# Purge time that bounds parasitic etching when ozone overlaps an HF dose

A two-step etch cycle for TiN is modelled as follows. Ozone converts the TiN surface to an oxide in the first step, and HF removes that oxide in the second. If ozone is still in the chamber when HF arrives, conversion and removal run together, and TiN is lost beyond the self-limited amount. The purge between the two doses has to keep this extra loss below a chosen tolerance. The derivation below finds the shortest purge that does so.

## Premises and symbols

Time $t$ starts at the end of the ozone dose. The purge lasts from $t=0$ to $t=t_p$, and the HF step from $t=t_p$ to $t=t_p+t_B$. The partial pressures of ozone and HF are $a(t)$ and $b(t)$.

1. **Well-mixed chamber.** The gas has one composition and one temperature $T$ throughout the volume $V$. Gas leaves at a constant volumetric rate $S$, measured at chamber conditions, and $S$ is the same in the purge and in the HF step.
2. **Ozone supply.** The ozone partial pressure is $p_A$ at $t=0$. After that no ozone enters the chamber or is released from its walls, and its loss by reaction is left out of the gas balance.
3. **HF supply.** No HF is present during the purge. During the HF step its partial pressure is held at $p_B$.
4. **Co-reaction.** When both gases are present, TiN recedes at the extra rate
$$v(t)=k\,a(t)\,b(t),$$
with constant $k$. Here $v$ is a thickness per time, so $k$ has the unit of thickness per time and per pressure squared.
5. **Additivity.** The extra recession adds to the self-limited etch per cycle $g$. The surface is flat and sees the chamber pressures.

The parasitic etch $h$ is the integral of $v$ over the HF step. The tolerance is $\delta$, and the requirement is $h\le\delta$.

## Step 1: decay of the ozone pressure

By the ideal gas law the chamber holds $N_A=aV/(k_BT)$ ozone molecules. The outflow carries the volume $S\,dt$ out of the chamber in a time $dt$, and this volume contains $aS\,dt/(k_BT)$ ozone molecules. With no source of ozone,

$$\frac{V}{k_BT}\frac{da}{dt}=-\frac{S}{k_BT}\,a .$$

Division by $V/(k_BT)$ gives

$$\frac{da}{dt}=-\frac{a}{\tau},\qquad \tau=\frac{V}{S},$$

where $\tau$ is the residence time. The solution with $a(0)=p_A$ is

$$a(t)=p_A\,e^{-t/\tau}.$$

Since $S$ does not change when HF is admitted, this expression holds through the HF step as well. At the start of that step the ozone pressure is $p_A e^{-t_p/\tau}$, and it keeps falling while HF is present.

## Step 2: parasitic etch in the HF step

Insert $a(t)$ and $b=p_B$ into the rate law and integrate:

$$h=\int_{t_p}^{t_p+t_B}k\,p_A\,p_B\,e^{-t/\tau}\,dt .$$

Put $t=t_p+s$, so that $s$ is the time since HF was admitted. The purge factor then leaves the integral:

$$h=k\,p_A\,p_B\,e^{-t_p/\tau}\int_0^{t_B}e^{-s/\tau}\,ds .$$

The remaining integral is $\tau\left(1-e^{-t_B/\tau}\right)$. Therefore

$$\boxed{h=k\,p_A\,p_B\,\tau\,e^{-t_p/\tau}\left(1-e^{-t_B/\tau}\right)}$$

The three parts have separate meanings:

- $r_0=k\,p_Ap_B$ is the co-etch rate that would hold if HF met the undiluted ozone.
- $e^{-t_p/\tau}$ is the fraction of the ozone pressure that survives the purge.
- $\tau\left(1-e^{-t_B/\tau}\right)$ is an effective overlap time.

The overlap time is smaller than both $\tau$ and $t_B$. The first bound follows from $e^{-t_B/\tau}>0$, the second from $1-e^{-x}<x$ for $x>0$. A longer HF step thus raises $h$ towards a ceiling, because the ozone leaves while the step runs.

## Step 3: the shortest sufficient purge

Define the etch without any purge,

$$h_0=k\,p_A\,p_B\,\tau\left(1-e^{-t_B/\tau}\right),$$

so that $h=h_0e^{-t_p/\tau}$. This falls strictly as $t_p$ grows. The condition $h\le\delta$ reads $e^{t_p/\tau}\ge h_0/\delta$. Taking the logarithm, which preserves the order, gives

$$\boxed{t_p\ge t_p^*=\tau\ln\frac{k\,p_A\,p_B\,\tau\left(1-e^{-t_B/\tau}\right)}{\delta}\qquad(h_0>\delta)}$$

If $h_0\le\delta$, the tolerance is met with $t_p=0$.

For two tolerances $\delta_1>\delta_2$, both below $h_0$, the difference in purge time is

$$t_p^*(\delta_2)-t_p^*(\delta_1)=\tau\ln\frac{\delta_1}{\delta_2}.$$

A tolerance ten times tighter costs an added purge of $\tau\ln 10$, whatever the values of $k$, $p_A$, $p_B$ and $t_B$. In the same way, an error by a factor of 2 in $k$ shifts the purge time by $\tau\ln 2$.

## Step 4: sensitivity to the residence time

The residence time acts through the exponential and through the overlap time. With $x=t_B/\tau$,

$$\ln h=\ln(k\,p_Ap_B)+\ln\tau-\frac{t_p}{\tau}+\ln\left(1-e^{-x}\right).$$

Differentiate with respect to $\ln\tau$ at fixed $t_p$ and $t_B$. The second term gives $1$. The third gives $t_p/\tau$. In the last term $dx/d\ln\tau=-x$, so it gives $-x\,e^{-x}/(1-e^{-x})=-x/(e^x-1)$. Hence

$$\sigma=\frac{\partial\ln h}{\partial\ln\tau}=\frac{t_p}{\tau}+1-\frac{x}{e^{x}-1}.$$

Because $e^x-1>x$ for $x>0$, the sum of the last two terms is positive, and $\sigma>t_p/\tau$. A small relative change in residence time is multiplied by more than the number of residence times in the purge.

The same quantity tells how far the purge must be extended. Differentiating $t_p^*$ at fixed $\delta$ gives

$$\frac{dt_p^*}{d\tau}=\ln\frac{h_0}{\delta}+1-\frac{x}{e^x-1},$$

which equals $\sigma$ at $t_p=t_p^*$. The required purge therefore grows more than in proportion to $\tau$.

## Step 5: a margin that covers the HF tail

When the HF supply is shut off, some ozone and some HF remain together. Let $s$ now be the time since the end of the HF step, and let HF decay from $p_B$ with the same $\tau$. The co-etch rate is then

$$k\,p_A e^{-(t_p+t_B+s)/\tau}\,p_Be^{-s/\tau}.$$

The product decays as $e^{-2s/\tau}$. Its integral over a following purge of any length is at most the integral to infinity,

$$h_{\text{tail}}\le\frac{k\,p_Ap_B\,\tau}{2}\,e^{-(t_p+t_B)/\tau}.$$

Adding the HF step gives

$$h+h_{\text{tail}}\le k\,p_Ap_B\,\tau\,e^{-t_p/\tau}\left(1-\tfrac12e^{-t_B/\tau}\right)<k\,p_Ap_B\,\tau\,e^{-t_p/\tau}.$$

If $k\,p_Ap_B\,\tau>\delta$, the simpler purge time

$$t_p^{\text{safe}}=\tau\ln\frac{k\,p_Ap_B\,\tau}{\delta}$$

therefore keeps the HF step and its tail together below $\delta$. It does not require $t_B$.

## Step 6: what changes when a premise changes

**Different gas flow in the HF step.** Let the residence time be $\tau_p$ in the purge and $\tau_B$ in the HF step. The purge factor becomes $e^{-t_p/\tau_p}$ and the overlap time becomes $\tau_B(1-e^{-t_B/\tau_B})$. The condition is then

$$t_p\ge\tau_p\ln\frac{k\,p_Ap_B\,\tau_B\left(1-e^{-t_B/\tau_B}\right)}{\delta},$$

if the logarithm is positive. The residence time of the purge multiplies the logarithm, while that of the HF step stands inside it.

**Gradual rise of HF.** A constant HF feed into the well-mixed chamber gives $b=p_B(1-e^{-s/\tau})$, with $s$ counted from the start of the feed. The overlap integral is

$$\int_0^{t_B}e^{-s/\tau}\left(1-e^{-s/\tau}\right)ds=\frac{\tau}{2}\left(1-e^{-t_B/\tau}\right)^2 .$$

This is smaller than the overlap time for held HF by the factor $\tfrac12(1-e^{-t_B/\tau})$, which is below $\tfrac12$. The held-pressure formula is thus an upper bound for the HF step with gradual filling.

**Loss of ozone by reaction.** Let ozone also disappear at a rate $\ell(t)\,a$ with $\ell\ge0$. Then

$$\frac{d}{dt}\left(a\,e^{t/\tau}\right)=-\ell\,a\,e^{t/\tau}\le0,$$

so $a\le p_Ae^{-t/\tau}$. The boxed purge time remains sufficient.

**A steady ozone source.** Let a leaking valve sustain an ozone pressure $q<p_A$ after a long purge. The balance becomes $da/dt=-(a-q)/\tau$, with the solution $a=q+(p_A-q)e^{-t/\tau}$. Integration over the HF step gives

$$h=k\,p_B\left[q\,t_B+(p_A-q)\,\tau\,e^{-t_p/\tau}\left(1-e^{-t_B/\tau}\right)\right].$$

The first term does not depend on $t_p$. If $k\,p_B\,q\,t_B\ge\delta$, no finite purge meets the tolerance. The source must therefore satisfy

$$q<\frac{\delta}{k\,p_B\,t_B}$$

before a longer purge can help.

## Numerical illustration: ozone carried into HF dosing of TiN

The film is a model TiN layer with assumed kinetics, so the resulting times belong to this model. The tolerance is a fraction $f$ of the self-limited etch per cycle, $\delta=fg$.

| Quantity | Value | Status |
|---|---|---|
| Ozone pressure at start of purge, $p_A$ | 60 Pa | given |
| HF pressure, $p_B$ | 30 Pa | given |
| HF step, $t_B$ | 2 s | given |
| Residence time, $\tau$ | 1.5 s | given |
| Tolerated fraction, $f$ | 0.01 | given |
| Co-reaction coefficient, $k$ | 2 × 10⁻⁵ nm s⁻¹ Pa⁻² | assumed |
| Self-limited etch per cycle, $g$ | 0.05 nm | assumed |

**Tolerance.** The allowed parasitic etch is $\delta=$ 5.00 × 10⁻⁴ nm per cycle.

**Without a purge.** The undiluted co-etch rate is $r_0=$ 0.0360 nm/s. The effective overlap time is 1.10 s. Their product is $h_0=$ 0.0398 nm per cycle, which exceeds $\delta$ by a factor of 79.5. A purge is needed.

**Shortest purge.** The boxed condition gives

$t_p^*=\tau\ln(h_0/\delta)=$ 6.56 s,

or 4.38 residence times. A tolerance ten times tighter would add 3.45 s.

**Purge including the HF tail.** The simpler rule gives $t_p^{\text{safe}}=$ 7.02 s. At this setting the bound on the HF step plus its tail is 4.34 × 10⁻⁴ nm per cycle, which is below $\delta$.

**Slower gas exchange.** At $t_p=t_p^*$ the sensitivity is $\sigma=$ 4.90. If the residence time is longer by a fraction 0.1 and the purge stays at $t_p^*$, the full formula gives a parasitic etch of 1.56 times the tolerance. Restoring the tolerance at that residence time takes a purge of 7.30 s.

**Ozone leak.** A steady ozone pressure of 0.417 Pa would use up the whole tolerance during the HF step, however long the purge. With the source below this limit, the purge time follows from the remaining part of the tolerance:

$$t_p\ge\tau\ln\frac{k\,p_B\,(p_A-q)\,\tau\left(1-e^{-t_B/\tau}\right)}{\delta-k\,p_B\,q\,t_B},$$

if the logarithm is positive. For $q=0$ this returns $t_p^*$.

Step 6, for a steady ozone source, is illustrated by the parasitic etch $h$ of the HF step against purge time, with $p_A=$ 60 Pa, $p_B=$ 30 Pa, $t_B=$ 2 s, $\tau=$ 1.5 s and the assumed $k$ held fixed. Without a leak, $h$ falls exponentially and meets the tolerance at $t_p^*$. With $q$ at half its limit of 0.417 Pa the tolerance is reached after a longer purge, while at twice the limit $h$ levels off above $\delta$ and no purge is long enough.

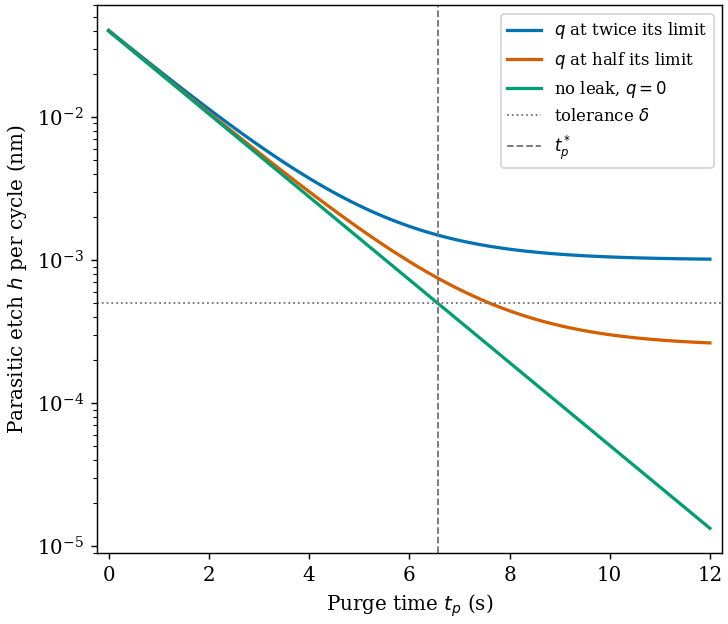

